# Hydrogen crossover and minimum load of an anion-exchange membrane electrolyser with dry cathode

## Problem

A model cell receives liquid water at the anode. Its cathode has no liquid feed, so the water that reacts there comes through the membrane. Hydrogen forms in the hydrated ionomer of the cathode catalyst layer. It leaves as gas into the cathode channel or crosses the membrane as a dissolved species and joins the oxygen.

**Data**

| Quantity | Symbol | Value | Status |
|---|---|---|---|
| Membrane thickness | $L$ | 80 µm | given |
| Partial pressure of H$_2$ at the cathode | $p$ | 5 bar | given |
| Nominal current density | $i_N$ | 1 A cm$^{-2}$ | given |
| Highest permitted H$_2$ mole fraction in the dry anode gas | $x_{max}$ | 2 % | given |
| Diffusivity of H$_2$ in the membrane | $D$ | 2 × 10⁻⁹ m$^2$ s$^{-1}$ | assumed |
| Solubility of H$_2$ in ionomer and membrane | $S$ | 0.7 mol m$^{-3}$ bar$^{-1}$ | assumed |
| Transfer coefficient, ionomer to gas | $k_L$ | 5 mm s$^{-1}$ | assumed |

The Faraday constant is $F$ = 96485.3 C mol$^{-1}$.

**Tasks**

1. Derive the crossover flux $N$ and evaluate it at $i_N$.
2. Find the anode gas composition and the faradaic efficiency for hydrogen as functions of current density.
3. Find the minimum load $i_{min}/i_N$ set by $x_{max}$.
4. Repeat task 3 for dissolved hydrogen in equilibrium with the cathode gas.
5. The cell shall run down to $i'$ = 0.2 A cm$^{-2}$. Find the required $p$, $L$ or $k_L$, changing one at a time.

## Premises and conventions

- Steady state; $i>0$ is the electrolysis current per membrane area. All fluxes and $k_L$ refer to the same area.
- All current drives the two reactions
 $$4\,\mathrm{H_2O}+4e^-\to 2\,\mathrm{H_2}+4\,\mathrm{OH^-},\qquad 4\,\mathrm{OH^-}\to \mathrm{O_2}+2\,\mathrm{H_2O}+4e^-.$$
 Hydrogen forms at the rate $i/2F$, oxygen at $i/4F$.
- The catalyst layer has one dissolved hydrogen concentration $c$, which is also that of the cathode face of the membrane.
- Henry's law gives the saturation concentration $c_s=Sp$.
- Hydrogen crosses by diffusion alone; transport with the water flux is left out of the model. $N>0$ points from cathode to anode.
- At the anode face $c=0$. Crossed hydrogen is not oxidised and leaves with the anode gas.
- Oxygen crossover and loss of dissolved gas with the anode water are set to zero.
- $D$, $S$ and $k_L$ do not depend on $i$, $p$ or $L$.

## Solution

### 1. Crossover flux

Steady diffusion without reaction gives a linear profile, $c(z)=c\,(1-z/L)$, with $z$ measured from the cathode face. Fick's law then gives

$$N=-D\frac{dc(z)}{dz}=\frac{D}{L}\,c=k_M c,\qquad k_M\equiv\frac{D}{L}.$$

Hydrogen balance on the catalyst layer, production = release to gas + crossover:

$$\frac{i}{2F}=k_L(c-c_s)+k_M c.$$

Solve for $c$:

$$c=\frac{i/2F+k_Lc_s}{k_L+k_M},\qquad N=k_M\,\frac{i/2F+k_Lc_s}{k_L+k_M}.$$

The flux has two parts. The term with $c_s$ is proportional to pressure and independent of current. The term with $i/2F$ is proportional to current and independent of pressure.

Numbers at $i_N$:

- $k_M$ = (2 × 10⁻⁹ m$^2$ s$^{-1}$)/(80 µm) = 25.0 µm s$^{-1}$
- $c_s$ = (0.7 mol m$^{-3}$ bar$^{-1}$)(5 bar) = 3.50 mol m$^{-3}$
- $i_N/2F$ = 0.0518 mol m$^{-2}$ s$^{-1}$
- $k_Lc_s$ = 0.0175 mol m$^{-2}$ s$^{-1}$
- $k_L+k_M$ = 5.025 mm s$^{-1}$

The sum of the third and fourth entries, divided by the fifth, is

$c$ = 13.8 mol m$^{-3}$, so $c/c_s$ = 3.94.

The ionomer is supersaturated by this factor. The flux is

$N=k_Mc$ = 3.45 × 10⁻⁴ mol m$^{-2}$ s$^{-1}$,

equivalent to a current density $2FN$ = 6.66 mA cm$^{-2}$.

### 2. Gas composition and efficiency

Let $y$ be the molar ratio H$_2$:O$_2$ in the anode gas and $x$ the mole fraction of H$_2$ in the dry gas:

$$y=\frac{N}{i/4F},\qquad x=\frac{N}{N+i/4F}=\frac{y}{1+y}.$$

Insert $N$:

$$y=r\left(1+\frac{i_s}{i}\right),\qquad r=\frac{2k_M}{k_L+k_M},\qquad i_s=2Fk_Lc_s.$$

Consequences:

- $y-r=r\,i_s/i$: the excess over the plateau falls as $1/i$.
- For $i\ll i_s$, $y\approx r\,i_s/i$. For $i\gg i_s$, $y\to r$ and $x\to r/(1+r)$.
- At $i=i_s$ the pressure part and the current part of $N$ are equal, and $y=2r$.
- As $i\to0$, $N$ stays finite while oxygen production vanishes, so $x\to1$.

Here $r$ = 0.995 % and $i_s$ = 0.338 A cm$^{-2}$. At nominal current

$y$ = (0.995 %)[1 + (0.338 A cm$^{-2}$)/(1 A cm$^{-2}$)] = 1.33 %, and $x$ = 1.31 %.

The faradaic efficiency counts hydrogen delivered to the cathode channel:

$$\varepsilon=\frac{i/2F-N}{i/2F}=1-\frac{2FN}{i}=1-\frac{y}{2}.$$

With the expression for $N$,

$$\varepsilon=\frac{k_L}{k_L+k_M}\left(1-\frac{i_0}{i}\right),\qquad i_0=2Fk_Mc_s.$$

Here $i_0$ = 1.69 mA cm$^{-2}$. At $i=i_0$ crossover takes all hydrogen produced, and $c=c_s$. For $i>i_0$ the ionomer is supersaturated and the cell delivers hydrogen. For $i<i_0$ it is undersaturated: hydrogen dissolves from the cathode gas and $\varepsilon<0$.

Values along the load range, with the third row taken from task 3:

| $i$ / A cm$^{-2}$ | $c/c_s$ | $y$ / % | $x$ / % | $\varepsilon$ / % |
|---|---|---|---|---|
| 0.05 | 1.14 | 7.72 | 7.16 | 96.1 |
| 0.2 | 1.58 | 2.68 | 2.61 | 98.7 |
| 0.321 | 1.94 | 2.04 | 2.00 | 99.0 |
| 1 | 3.94 | 1.33 | 1.31 | 99.3 |

Supersaturation rises with load, while the hydrogen fraction falls: oxygen production grows by a larger factor than $N$, since part of $N$ does not depend on current.

### 3. Minimum load

Convert the permitted fraction to a ratio:

$$y_{max}=\frac{x_{max}}{1-x_{max}},$$

which gives $y_{max}$ = 2.041 %. Since $y$ decreases with $i$, the limit holds for all $i\ge i_{min}$, where $y(i_{min})=y_{max}$:

$$i_{min}=i_s\,\frac{r}{y_{max}-r}=\frac{4Fk_Lk_Mc_s}{(k_L+k_M)\,y_{max}-2k_M},\qquad r<y_{max}.$$

The condition $r<y_{max}$ is met. Numerically,

$i_{min}$ = (0.3377 A cm$^{-2}$)(0.9950 %)/(2.041 % − 0.9950 %) = 0.321 A cm$^{-2}$.

**Minimum load:** $i_{min}/i_N$ = 32.1 %.

If $r\ge y_{max}$, no current density meets the limit, at any pressure $p>0$. For $y_{max}<2$, the condition $r<y_{max}$ rearranges to a lower bound on thickness:

$$L>L^*=\frac{D\,(2-y_{max})}{k_L\,y_{max}}.$$

Here $L^*$ = 38.8 µm, and the given membrane is thicker.

### 4. Equilibrium comparison

Let $k_L\to\infty$ at fixed $i$. Then $c\to c_s$ and $N\to k_Mc_s$. The plateau vanishes, and

$$i_{eq}=\frac{4Fk_Mc_s}{y_{max}}.$$

With $k_Mc_s$ = 8.75 × 10⁻⁵ mol m$^{-2}$ s$^{-1}$, this gives $i_{eq}$ = 0.165 A cm$^{-2}$, a load of 16.5 %. The ratio of the two minima is

$$\frac{i_{min}}{i_{eq}}=\frac{k_L}{k_L+k_M}\,\frac{y_{max}}{y_{max}-r}.$$

Its value is 1.94. The equilibrium estimate is too low by this factor in the model cell.

The plot below shows the hydrogen fraction $x$ against current density for the model cell with $k_L$ = 5 mm s$^{-1}$ and for the equilibrium limit, both at $p$ = 5 bar and $L$ = 80 µm, with $D$ and $S$ as in the data table. The equilibrium curve keeps falling nearly as $1/i$, while the curve with supersaturation flattens towards its plateau and therefore reaches $x_{max}$ only at a higher current density.

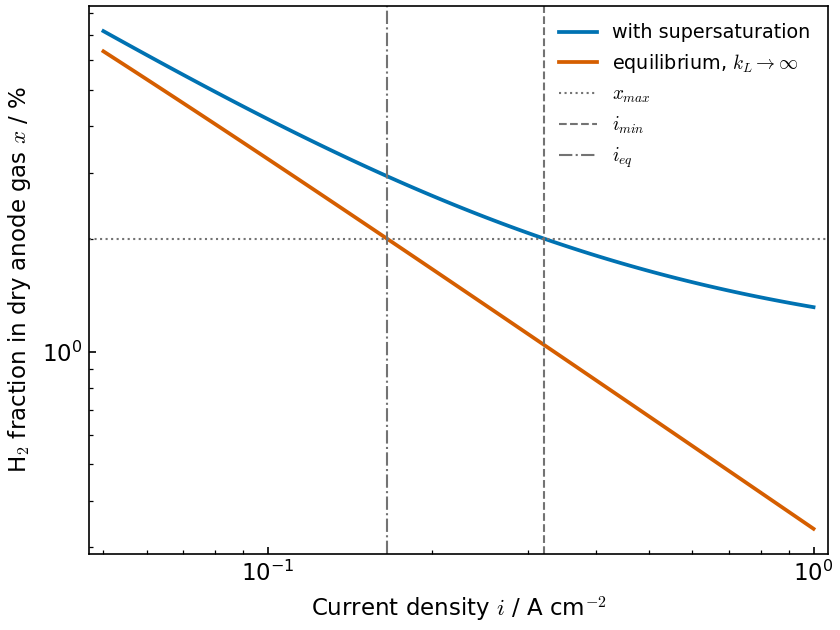

### 5. Extending the load range

Target: $y(i')=y_{max}$ at $i'$ = 0.2 A cm$^{-2}$, a load of 20.0 %. Write $j=i'/2F$ = 0.0104 mol m$^{-2}$ s$^{-1}$. Since $i'/4F=j/2$, the condition reads

$$k_M\,\frac{j+k_Lc_s}{k_L+k_M}=\frac{y_{max}\,j}{2}.$$

**Pressure.** At fixed $k_L$ and $k_M$, $i_{min}\propto c_s\propto p$. Hence

$$p'=p\,\frac{i'}{i_{min}},$$

so $p'$ = (5 bar)(0.2 A cm$^{-2}$)/(0.321 A cm$^{-2}$) = 3.11 bar. This is the highest permitted hydrogen partial pressure.

**Thickness.** Solve the condition for $k_M$ and use $L'=D/k_M$:

$$L'=D\,\frac{j\,(1-y_{max}/2)+k_Lc_s}{k_L\,y_{max}\,j/2}.$$

Result: $L'$ = 105 µm. This is the smallest permitted thickness.

**Transfer coefficient.** Solve for $k_L$:

$$k_L'=\frac{k_M\,j\,(1-y_{max}/2)}{y_{max}\,j/2-k_Mc_s}.$$

Result: $k_L'$ = 14.0 mm s$^{-1}$. This is the smallest permitted value, because

$$\frac{\partial N}{\partial k_L}=\frac{k_M\,(k_Mc_s-i/2F)}{(k_L+k_M)^2}$$

is negative for $i>i_0$. The denominator of $k_L'$ is positive if $i'>i_{eq}$, which holds here. Faster release to the gas can therefore lower the minimum load towards $i_{eq}/i_N$; going below that requires a smaller $k_Mc_s=DSp/L$ at the same $y_{max}$.

## Results

| Quantity | Value |
|---|---|
| Crossover flux at $i_N$ | 3.45 × 10⁻⁴ mol m$^{-2}$ s$^{-1}$ |
| H$_2$ fraction in dry anode gas at $i_N$ | 1.31 % |
| Faradaic efficiency at $i_N$ | 99.3 % |
| Minimum load, with supersaturation | 32.1 % |
| Minimum load, equilibrium | 16.5 % |
| Change that permits $i'$ | $p'$ = 3.11 bar, or $L'$ = 105 µm, or $k_L'$ = 14.0 mm s$^{-1}$ |

These values belong to the model cell with its assumed $D$, $S$ and $k_L$.